\section*{External luminescence yield with photon recycling}

A doped semiconductor film on glass is weakly excited by light. An excess electron--hole pair emits a photon inside the film with probability $q$. That photon leaves the film and glass with probability $P_e$, or is reabsorbed to make a new pair with probability $P_r$. The external yield $\eta$ counts photons leaving per pair made by the exciting light. With $k_r$ the internal emission rate per pair, the yield and the radiative lifetime are
\begin{equation}
\eta=\frac{qP_e}{1-qP_r},\qquad
\tau_r=\frac{1}{k_r(1-P_r)}. \label{result}
\end{equation}

\paragraph{Question.} A model film has doping $N=$ 10¹⁷ cm$^{-3}$ and an assumed radiative coefficient $B=$ 2 × 10⁻¹⁰ cm$^3$/s, so that $k_r=BN$. Its nonradiative rate per pair is assumed to be $k_n=$ 5 × 10⁶ s$^{-1}$, and the assumed photon probabilities are $P_e=$ 0.1 and $P_r=$ 0.8. One change is made at a time, with everything not named held fixed:
\begin{itemize}
\item[A.] $k_n$ is halved.
\item[B.] $N$ is doubled.
\item[C.] A share $\delta=$ 0.05 of the emitted photons is moved from reabsorption to escape.
\item[D.] The same share is moved from parasitic loss to reabsorption.
\item[E.] The same share is moved from parasitic loss to escape.
\end{itemize}
In which direction, and by how much, do the yield $\eta$ and the decay time $\tau$ of the pairs respond?

\section*{Comments in the margin}

\paragraph{Beside ``probability''.} A photon has three fates, not two. It may also be absorbed without making a pair, with probability $P_l$, and
\begin{equation}
P_e+P_r+P_l=1.
\end{equation}
Changes D and E draw on $P_l$. The pair has two fates, which gives
\begin{equation}
q=\frac{k_r}{k_r+k_n}.
\end{equation}
Three premises stand behind these symbols. The excess density is small against $N$, and the rates per pair do not depend on it. Reabsorbed photons make pairs with the same depth profile as before, so $P_e$ and $P_r$ are the same in each generation. The flight time of a photon is set to zero.

\paragraph{Beside the denominator.} The first pair sends out a photon with probability $qP_e$ and is replaced by a second pair with probability $qP_r$. The second pair does the same, and so on:
\begin{equation}
\eta=qP_e\sum_{j=0}^{\infty}(qP_r)^j=qP_eM,\qquad M=\frac{1}{1-qP_r}.
\end{equation}
The series converges because $qP_r<1$. The factor $M$ is the mean number of pairs in the chain, the first one included.

\paragraph{Beside ``radiative lifetime''.} Reabsorption returns pairs to the excess density $n$, so after the exciting light is switched off
\begin{equation}
\frac{dn}{dt}=-(k_r+k_n)n+P_rk_rn,\qquad
\tau=\frac{1}{k_n+k_r(1-P_r)}. \label{tau}
\end{equation}
For $k_n=0$ this is $\tau_r$ of (\ref{result}), longer than $1/k_r$ by the factor $1/(1-P_r)$. For $k_n>0$ the decay time is longer than its value without recycling, $1/(k_r+k_n)$, by the factor $M$. Since $q<1$, this factor is the smaller of the two: here $M=$ 2.78, against $1/(1-P_r)=$ 5.

Photons leave at the rate $P_ek_rn$. Integrated over the decay of one pair, this gives the yield in terms of rates:
\begin{equation}
\eta=P_ek_r\tau=\frac{P_ek_r}{k_n+k_r(1-P_r)}. \label{rates}
\end{equation}

\paragraph{Beside A and B, by reasoning.} Dividing numerator and denominator of (\ref{rates}) by $k_n$ shows that the two rates enter the yield through $k_r/k_n$ alone. Halving $k_n$ and doubling $N$ both double this ratio, so A and B give the same yield. It rises, because emission gains on nonradiative loss. It rises by less than a factor of two, because in A the term $k_r(1-P_r)$ of the denominator is not halved.

The decay times move in opposite directions. A removes part of a loss and lengthens $\tau$; B speeds up emission and shortens it. Both rates in B are twice those in A, so $\tau_A=2\tau_B$.

\paragraph{Beside C, D and E, by reasoning.} Ask what one internal photon is worth in external photons. If it escapes, it is worth 1. If it is reabsorbed, it makes a pair, and a pair is worth $\eta$. If it is lost, it is worth 0. Hence
\begin{equation}
\eta=q(P_e+P_r\eta),
\end{equation}
which is (\ref{result}) before it is solved for $\eta$. Write this equation for the changed film, with yield $\eta'$, and subtract the original:
\begin{equation}
\eta'-\eta=\frac{q\,(\Delta P_e+\eta\,\Delta P_r)}{1-q(P_r+\Delta P_r)}. \label{response}
\end{equation}
No small change has been assumed. The numerator gives the signs: C brings $\delta(1-\eta)$, D brings $\delta\eta$ and E brings $\delta$, all positive for $0<\eta<1$.

For a first estimate of size, leave $\Delta P_r$ out of the denominator. The gain is then $qM\delta$ times $1-\eta$, $\eta$ or 1. With the starting yield of 22.2\,\%, this predicts gains of 8.64, 2.47 and 11.1 percentage points for C, D and E. The estimate is too high for C, where the chain becomes shorter, and too low for D, where it becomes longer. For E it equals (\ref{response}), since $\Delta P_r=0$.

The decay time (\ref{tau}) contains $P_r$ but not $P_e$. It therefore falls in C, rises in D and stays the same in E.

\paragraph{Beside the same changes, by calculation.} For A and B, let $u=k_n\tau=(1-q)M$ be the fraction of chains that end in nonradiative recombination. Equation (\ref{rates}) then gives
\begin{equation}
\frac{\eta_A}{\eta}=\frac{\eta_B}{\eta}=\frac{1}{1-u/2}.
\end{equation}
Here $u=$ 0.556 and the factor is 1.38. Equations (\ref{response}) and (\ref{tau}) supply the other entries.

\begin{center}
\begin{tabular}{lccc}
\hline
Film & $\eta$ (\%) & Gain (points) & $\tau$ (ns)\\
\hline
Start & 22.2 & -- & 111\\
A: $k_n$ halved & 30.8 & 8.55 & 154\\
B: $N$ doubled & 30.8 & 8.55 & 76.9\\
C: reabsorption to escape & 30 & 7.78 & 100\\
D: loss to reabsorption & 25 & 2.78 & 125\\
E: loss to escape & 33.3 & 11.1 & 111\\
\hline
\end{tabular}
\end{center}

These are results of the model film with its assumed parameters. All five changes raise the yield, while the decay time rises in A and D, falls in B and C, and is unchanged in E.

$\delta$, the share of photons moved, runs in the plot from 0 to 0.1, where D and E have used up the parasitic loss; the gains in yield are drawn for fixed $q=$ 0.8 and the starting values $P_e=$ 0.1 and $P_r=$ 0.8. The gain is largest in E and smallest in D for every share moved. As $\delta$ grows, C bends below its first estimate and D above its own, while E stays a straight line.

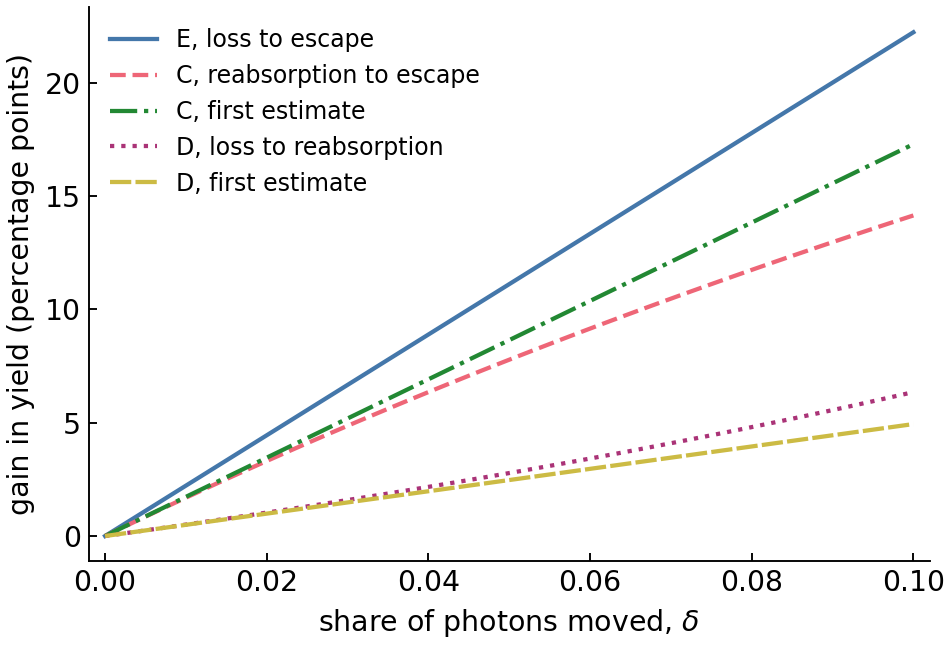

\paragraph{Beside ``the yield rose''.} The yield alone does not name the cause, as A and B show. Equation (\ref{rates}) offers a second quantity,
\begin{equation}
\frac{\eta}{\tau}=P_ek_r,
\end{equation}
from which $k_n$ and $P_r$ have dropped out. It is unchanged in A and D, doubles in B, and grows by the factor $1+\delta/P_e=$ 1.50 in C and E. The pair $(\eta/\tau,\tau)$ therefore separates all five changes in this film: A and D share the first quantity but differ in $\tau$, and so do C and E.